Appendix A. Hougen–Watson rate laws from a single site with three states

A.1 Model and conventions

The isomerisation A ⇌ B stands for 1-butene (A) going to 2-butene (B) on alumina. B is taken as one isomer of 2-butene, and the other isomer is left out of the model. The surface is represented by one site with three states: empty, occupied by A, or occupied by B. Their probabilities are θ_0, θ_A and θ_B, with

θ_0 + θ_A + θ_B = 1. (A1)

Temperature and the gas pressures p_A and p_B are held constant, and the gas is ideal. The site changes state by three reversible steps:

adsorption: A + empty site ⇌ adsorbed A
surface reaction: adsorbed A ⇌ adsorbed B
desorption: adsorbed B ⇌ B + empty site

Their net rates, counted positive from A to B, are

r_1 = k_a (p_A θ_0 − θ_A/K_A)
r_2 = k_s (θ_A − θ_B/K_s)
r_3 = k_d (θ_B − K_B p_B θ_0). (A2)

All constants are positive. K_A and K_B are adsorption constants, in reciprocal pressure, for both species. Thus k_d is the rate constant for desorption of B, and k_d K_B is the one for its adsorption. K_s is the equilibrium constant of the surface step. At equilibrium all three net rates vanish, so the ratio p_B/p_A equals

K = K_A K_s/K_B. (A3)

In a steady state the probabilities are constant, which requires r_1 = r_2 = r_3 = r. The rate r is the number of molecules converted per site and unit time. For N identical, independent sites the mean total rate is N r, because means add.

Four abbreviations shorten the algebra:

Δ = p_A − p_B/K
D_a = 1 + K_A p_B/K + K_B p_B
D_s = 1 + K_A p_A + K_B p_B
D_d = 1 + K_A p_A + K K_B p_A. (A4)

A.2 The general statement: one controlling step

A step controls the rate, in the Hougen–Watson sense, when the other two are quasi-equilibrated. Quasi-equilibrium of a step means that its rate constant tends to infinity at fixed equilibrium constant. Since r stays finite, the bracket of that step in (A2) then tends to zero.

Adsorption control. The brackets of r_2 and r_3 vanish, so θ_B = K_B p_B θ_0 and θ_A = θ_B/K_s = (K_A p_B/K) θ_0. Equation (A1) gives θ_0 = 1/D_a, and r_1 becomes

r_a = k_a (p_A − p_B/K)/(1 + K_A p_B/K + K_B p_B). (A5)

Surface-reaction control. The brackets of r_1 and r_3 vanish, so θ_A = K_A p_A θ_0 and θ_B = K_B p_B θ_0. Then θ_0 = 1/D_s, and r_2 becomes

r_s = k_s K_A (p_A − p_B/K)/(1 + K_A p_A + K_B p_B). (A6)

Desorption control. The brackets of r_1 and r_2 vanish, so θ_A = K_A p_A θ_0 and θ_B = K_s K_A p_A θ_0 = K K_B p_A θ_0. Then θ_0 = 1/D_d, and r_3 becomes

r_d = k_d K_B (K p_A − p_B)/(1 + K_A p_A + K K_B p_A). (A7)

In (A5) the occupation by A is set by the pressure of B, and in (A7) the occupation by B is set by the pressure of A. In each case the adsorbed species is in equilibrium with the gas on the far side of the fast steps.

A.3 Closed solution for finite rate constants

No step is now assumed fast. The first and third lines of (A2), each set equal to r, give

θ_A = K_A p_A θ_0 − K_A r/k_a
θ_B = K_B p_B θ_0 + r/k_d. (A8)

Insertion into r = k_s (θ_A − θ_B/K_s), division by k_s K_A and use of K_A K_s = K K_B give

Δ θ_0 = C r, with C = 1/k_a + 1/(k_s K_A) + 1/(k_d K K_B). (A9)

Insertion of (A8) into (A1) gives

1 = D_s θ_0 − K_A r/k_a + r/k_d. (A10)

For Δ ≠ 0, (A10) is multiplied by Δ/r, and Δ θ_0/r is replaced by C:

Δ/r = (D_s − K_A Δ)/k_a + D_s/(k_s K_A) + (D_s + K K_B Δ)/(k_d K K_B).

The definitions (A4) give D_s − K_A Δ = D_a and D_s + K K_B Δ = D_d. Hence

r = Δ/S, with S = D_a/k_a + D_s/(k_s K_A) + D_d/(k_d K K_B). (A11)

For Δ = 0, (A9) gives r = 0, in agreement with (A11). The probability of an empty site is θ_0 = C/S; at Δ = 0 this follows from (A10), since then S = C D_s.

The three terms of S are Δ/r_a, Δ/r_s and Δ/r_d. For Δ ≠ 0, therefore,

1/r = 1/r_a + 1/r_s + 1/r_d. (A12)

The three Hougen–Watson rates combine like conductances in series. When two rate constants tend to infinity, two terms of S vanish and (A11) turns into the form of the remaining step. All three forms have the sign of Δ, so the magnitude of r is smaller than that of each of them.

Equation (A12) also measures control when no step dominates. At fixed pressures and equilibrium constants, r_a is proportional to k_a, while r_s and r_d do not depend on it. Differentiation gives

∂ ln r/∂ ln k_a = r/r_a, (A13)

and likewise r/r_s for k_s and r/r_d for k_d. By (A12) the three sensitivities add up to 1. The controlling step is thus identified by the smallest of the magnitudes of r_a, r_s and r_d, which include the pressures and equilibrium constants.

A.4 Numbers

The pressures are p_A = 1000 Pa and p_B = 400 Pa. The following parameters are assumed and describe the model, not a measured alumina: K_A = 0.002 Pa⁻¹, K_B = 0.001 Pa⁻¹, K = 4, k_a = 0.002 Pa⁻¹ s⁻¹, k_s = 1 s⁻¹ and k_d = 3 s⁻¹. They give K_s = 2.00, Δ = 900 Pa, D_a = 1.60, D_s = 3.40 and D_d = 7.00.

With these constants the three forms are r_a = 1.12 s⁻¹, r_s = 0.529 s⁻¹ and r_d = 1.54 s⁻¹. Equation (A12) gives r = 0.292 s⁻¹. The sensitivities are 0.259 for adsorption, 0.551 for the surface reaction and 0.189 for desorption. The surface reaction has the largest share, but the other two steps also limit the rate.

To approach each limit, the rate constants of the two other steps are multiplied by an assumed factor of 100, at fixed equilibrium constants. The closed solution is then compared with the corresponding Hougen–Watson form.

Case I, adsorption slow (k_s and k_d multiplied):
closed solution r = 1.09 s⁻¹, θ_0 = 0.615
form (A5) r_a = 1.12 s⁻¹, θ_0 = 0.625
ratio r/r_a = 0.972

Case II, surface reaction slow (k_a and k_d multiplied):
closed solution r = 0.525 s⁻¹, θ_0 = 0.295
form (A6) r_s = 0.529 s⁻¹, θ_0 = 0.294
ratio r/r_s = 0.992

Case III, desorption slow (k_a and k_s multiplied):
closed solution r = 1.48 s⁻¹, θ_0 = 0.153
form (A7) r_d = 1.54 s⁻¹, θ_0 = 0.143
ratio r/r_d = 0.959

Each ratio lies below 1, as (A12) requires. The remaining difference comes from the two terms of S that belong to the faster steps.

A.5 Initial rates

The initial rate is the steady rate at p_B = 0 and p_A = p. The three forms reduce to

adsorption control: r = k_a p
surface-reaction control: r = k_s K_A p/(1 + K_A p)
desorption control: r = k_d K K_B p/[1 + (K_A + K K_B) p]. (A14)

The first is linear at all pressures. The second reaches half of its plateau k_s at K_A p = 1. The third reaches half of its plateau k_d K_s/(1 + K_s) at (K_A + K K_B) p = 1. This plateau is below k_d because a full site is shared between A and B in the ratio 1 : K_s.

For finite constants, (A11) at p_B = 0 becomes

r = p/(C + E p), with E = 1/k_s + (1 + 1/K_s)/k_d. (A15)

This is a hyperbola with plateau 1/E and half-saturation pressure p_h = C/E. Since θ_0 = C/(C + E p), the site is empty with probability 1/2 at p = p_h, so saturation of the rate is the filling of the site.

The half-saturation pressures of the three cases are:

Case I: p_h = 3.37 × 10⁴ Pa; the limiting form has none.
Case II: p_h = 503 Pa; the limiting form gives 1/K_A = 500 Pa.
Case III: p_h = 183 Pa; the limiting form gives 1/(K_A + K K_B) = 167 Pa.

The initial rates at p = 1000 Pa and p = 10000 Pa follow from (A15), with the values of (A14) in parentheses:

Case I: 1.92 s⁻¹ (2.00 s⁻¹) and 15.2 s⁻¹ (20.0 s⁻¹).
Case II: 0.662 s⁻¹ (0.667 s⁻¹) and 0.947 s⁻¹ (0.952 s⁻¹).
Case III: 1.66 s⁻¹ (1.71 s⁻¹) and 1.93 s⁻¹ (1.97 s⁻¹).

The unlimited linear law of adsorption control depends on the order of two limits. If k_s and k_d tend to infinity at fixed p, E tends to zero, C tends to 1/k_a, and r tends to k_a p. If p tends to infinity at fixed k_s and k_d, r tends to 1/E, which is 66.7 s⁻¹ in case I. Adsorption then no longer controls the rate, because the site is full.

A.6 What the pressure dependence can distinguish

Surface-reaction control and desorption control give initial rates of the same functional form. A plateau and a half-saturation pressure can be matched by either form through a choice of its constants. Initial rates as a function of p at one temperature therefore do not separate these two cases.

Addition of B to the feed does. At fixed p_A, r_d is linear in p_B, because D_d does not contain p_B. The surface-controlled rate can be written as

r_s = k_s K_A {[p_A + (1 + K_A p_A)/(K K_B)]/D_s − 1/(K K_B)}. (A16)

Here p_B enters through D_s alone, so r_s falls along a convex curve as p_B rises.

The surface-controlled rate sags below the straight line of desorption control as B is added, and the two meet again at zero rate, where p_B = K p_A. Plotted are r_s from (A6) and r_d from (A7), each divided by its own value at p_B = 0, with p_A = 1000 Pa, K_A = 0.002 Pa⁻¹, K_B = 0.001 Pa⁻¹ and K = 4 held fixed.

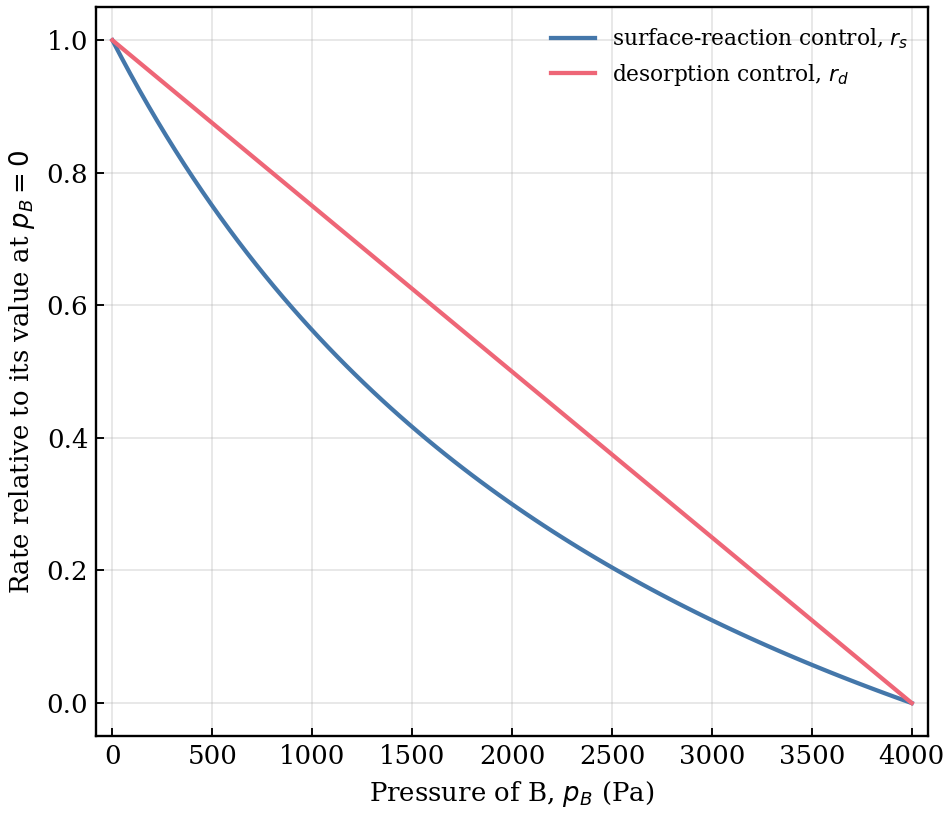

Adsorption control and desorption control are mirror images. Exchange of A and B replaces K by 1/K, K_A by K_B, and the adsorption constant k_a by k_d K_B. These replacements turn r_a into −r_d. Desorption control of A → B is thus adsorption control of B → A, with the sign of the rate reversed. Accordingly, r_a is linear in p_A at fixed p_B, just as r_d is linear in p_B at fixed p_A.

These results hold under the premises of A.1: identical independent sites, one molecule per site, constant temperature and pressures, and a steady state.